## Question

I am modelling germanium under a chopped silicon-ion beam at 50 °C. Each short pulse adds the same density $d$ of mobile vacancies and of mobile interstitials. Between pulses they recombine in pairs. What population just after a pulse repeats from pulse to pulse, how many pulses does it take to get there, and how does it compare with a steady beam of the same average current?

## Answer

The repeating population just after a pulse is

$$n_+=\frac d2\left[1+\sqrt{1+\frac{4}{Kdt}}\right],$$

where $K$ is the recombination coefficient and $t$ the time between pulses. The five problems below derive this and answer the other two parts.

**Premises.** The density $n$ counts vacancies; the interstitial density equals it. Both are uniform in the damaged layer. Recombination is the sole loss, at the rate $K\times$ (vacancy density) $\times$ (interstitial density) $=Kn^2$, with constant $K>0$. A pulse is instantaneous, so $t$ is also the repetition period. The subscripts $+$ and $-$ mean just after and just before a pulse in the repeating state.

### Problem 1: decay between two pulses

*A pulse leaves the density $n_0$. Find the density a time $s$ later, before the next pulse.*

**Solution.** Divide $dn/ds=-Kn^2$ by $-n^2$:

$$\frac{d}{ds}\left(\frac1n\right)=K\quad\Rightarrow\quad \frac1{n(s)}=\frac1{n_0}+Ks .$$

Hence

$$n(s)=\frac{n_0}{1+Kn_0s}.$$

The reciprocal density grows linearly, and the time to halve the population, $1/(Kn_0)$, is shorter for a denser population.

### Problem 2: the repeating population

*Find the post-pulse density that reproduces itself after one period.*

**Solution.** One period consists of decay for a time $t$, then the addition of $d$. It maps a post-pulse density $n$ to

$$f(n)=d+\frac{n}{1+Ktn}.$$

Repetition requires $f(n)=n$. Multiplying $(n-d)(1+Ktn)=n$ out and cancelling $n$ gives

$$Kt\,n^2-Kdt\,n-d=0 .$$

The product of the roots is $-d/(Kt)<0$, so one root is positive and one negative. The positive root is the density $n_+$ stated at the top.

The pre-pulse density is $n_-=n_+-d$. The roots add up to $d$, so the negative root is $d-n_+=-n_-$. Their product then yields

$$n_+n_-=\frac{d}{Kt}.$$

Two limits follow at fixed $d$:

- For $Kdt\to\infty$, $n_+\to d$: each pulse meets an emptied crystal.
- For $Kdt\to0$, the ratio of $n_+$ to $\sqrt{d/(Kt)}$ tends to 1.

### Problem 3: the approach to repetition

*Show that every starting density $n\ge0$ leads to $n_+$, and find the density $n_j$ after pulse $j$ if the target starts without mobile defects.*

**Solution.** Both $n_+$ and $-n_-$ satisfy $f(n)=n$. Subtracting each of these fixed-point equations from $f(n)$ gives

$$f(n)-n_+=\frac{n-n_+}{(1+Ktn)(1+Ktn_+)},\qquad
f(n)+n_-=\frac{n+n_-}{(1+Ktn)(1-Ktn_-)} .$$

From $Kt=d/(n_+n_-)$ and $d=n_+-n_-$ we have $1+Ktn_+=n_+/n_-$ and $1-Ktn_-=n_-/n_+$. Dividing the two equations therefore gives

$$\frac{f(n)-n_+}{f(n)+n_-}=\rho^2\,\frac{n-n_+}{n+n_-},\qquad \rho=\frac{n_-}{n_+}<1 .$$

Each period multiplies this fraction by $\rho^2$, so it tends to zero and the density tends to $n_+$.

For an initially empty target $n_1=d$, and the fraction starts at $(d-n_+)/(d+n_-)=-\rho$. After pulse $j$ it equals $-\rho^{2j-1}$. Solving for the density,

$$n_j=n_+\,\frac{1-\rho^{2j}}{1+\rho^{2j-1}} .$$

The relative shortfall, $1-n_j/n_+=(\rho^{2j-1}+\rho^{2j})/(1+\rho^{2j-1})$, falls with every pulse.

### Problem 4: comparison with a steady beam

*A steady beam creates pairs at the same average rate $G=d/t$. Compare its stationary density $n_s$ with the peak and the time average of the pulsed population.*

**Solution.** For the steady beam $0=G-Kn_s^2$, so

$$n_s=\sqrt{\frac{d}{Kt}}=\sqrt{n_+n_-}.$$

The steady density is the geometric mean of the densities just after and just before a pulse. Since $n_-<n_+$, it lies below the pulsed peak.

In the repeating state, recombination removes $d$ per period:

$$K\int_0^t n^2\,ds=d\quad\Rightarrow\quad\langle n^2\rangle=\frac{d}{Kt}=n_s^2 .$$

The pulsed density varies in time, so the Cauchy–Schwarz inequality gives $\langle n\rangle<\sqrt{\langle n^2\rangle}=n_s$. Integrating the decay law of Problem 1 gives the average itself:

$$\langle n\rangle=\frac{\ln(1+Ktn_+)}{Kt}=\frac{\ln(n_+/n_-)}{Kt}.$$

At equal average current, pulsing thus raises the peak population and lowers its time average.

### Problem 5: germanium under chopped silicon ions

*The target is at 50 °C. The silicon flux during a pulse is 10¹⁴ cm⁻² s⁻¹, the pulse lasts 0.1 ms, and 20 ms pass before the next one. Find the repeating population, the approach to it, and the effect of halving both the dose per pulse and the interval.*

**Model parameters.** I treat a model target of germanium type. Each ion is assumed to leave 100 mobile pairs, spread over an assumed depth of 100 nm. Vacancies and interstitials are placed at random, do not interact at a distance, and recombine at an assumed separation $R_c=$ 0.5 nm. The sum of their diffusivities is $D=D_0e^{-E/(k_BT)}$, with assumed $D_0=$ 0.001 cm²/s and assumed $E=$ 0.4 eV. The numbers below are results of this model.

**Solution.** *Pulse strength.* Flux times duration times pairs per ion, divided by depth, gives $d=$ 1.00 × 10¹⁷ cm⁻³.

*Recombination coefficient.* At $T=$ 50 + 273.15 = 323.15 K the diffusivity sum is $D=$ 5.78 × 10⁻¹⁰ cm²/s. Smoluchowski's steady rate for diffusion-limited capture, $K=4\pi R_cD$, gives $K=$ 3.63 × 10⁻¹⁶ cm³/s.

*Repeating state.* The controlling number is $Kdt=$ 0.726. The formulas above then give:

| Quantity | Density (cm⁻³) |
|---|---|
| just after a pulse, $n_+$ | 1.78 × 10¹⁷ |
| just before a pulse, $n_-$ | 7.76 × 10¹⁶ |
| time average, $\langle n\rangle$ | 1.14 × 10¹⁷ |
| steady beam, $n_s$ | 1.17 × 10¹⁷ |

A fraction $\rho=$ 0.437 of the peak population survives until the next pulse.

*Approach.* Starting without mobile defects:

| Pulse $j$ | $n_j$ (cm⁻³) | $n_j/n_+$ |
|---|---|---|
| 1 | 1.00 × 10¹⁷ | 0.563 |
| 2 | 1.58 × 10¹⁷ | 0.889 |
| 3 | 1.74 × 10¹⁷ | 0.977 |
| 4 | 1.77 × 10¹⁷ | 0.996 |

The fourth pulse is the first to bring the population within 1 % of its repeating value.

*Pulse duration.* Take a pulse of finite length $\tau$ that starts from $n_-$. During it the density cannot exceed $n_-+d=n_+$, so recombination removes at most $Kn_+^2\tau$. Here that bound is 1.14 % of $d$, which is the most by which this pulse can fall short of an instantaneous one.

*Halving dose and interval.* Replacing $d$ by $d/2$ and $t$ by $t/2$ keeps $G$, and therefore $n_s$, unchanged. Written with $G$, the peak is

$$n_+=\frac d2+\sqrt{\frac{d^2}{4}+\frac GK},$$

which falls when $d$ falls at fixed $G$. In the model it drops from 1.78 × 10¹⁷ to 1.45 × 10¹⁷ cm⁻³. Finer chopping at the same average current brings the peak closer to the steady-beam density.

How strongly does the interval between pulses separate the repeating population from that of a steady beam? The plot shows the model's densities against $t$ at 50 °C, with the average rate held at $G=$ 5.00 × 10¹⁸ cm⁻³ s⁻¹, so that $d=Gt$ grows with the interval. Towards short intervals all three curves close in on $n_s$; towards long ones the peak climbs far above it, while the time average sinks only moderately below.

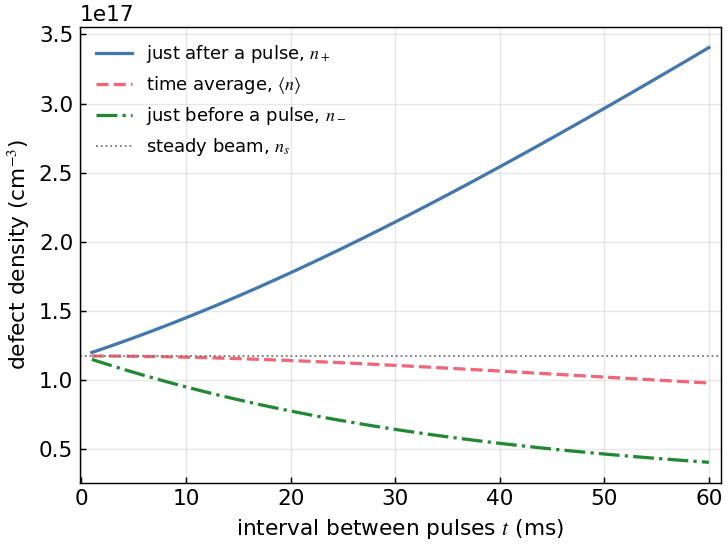

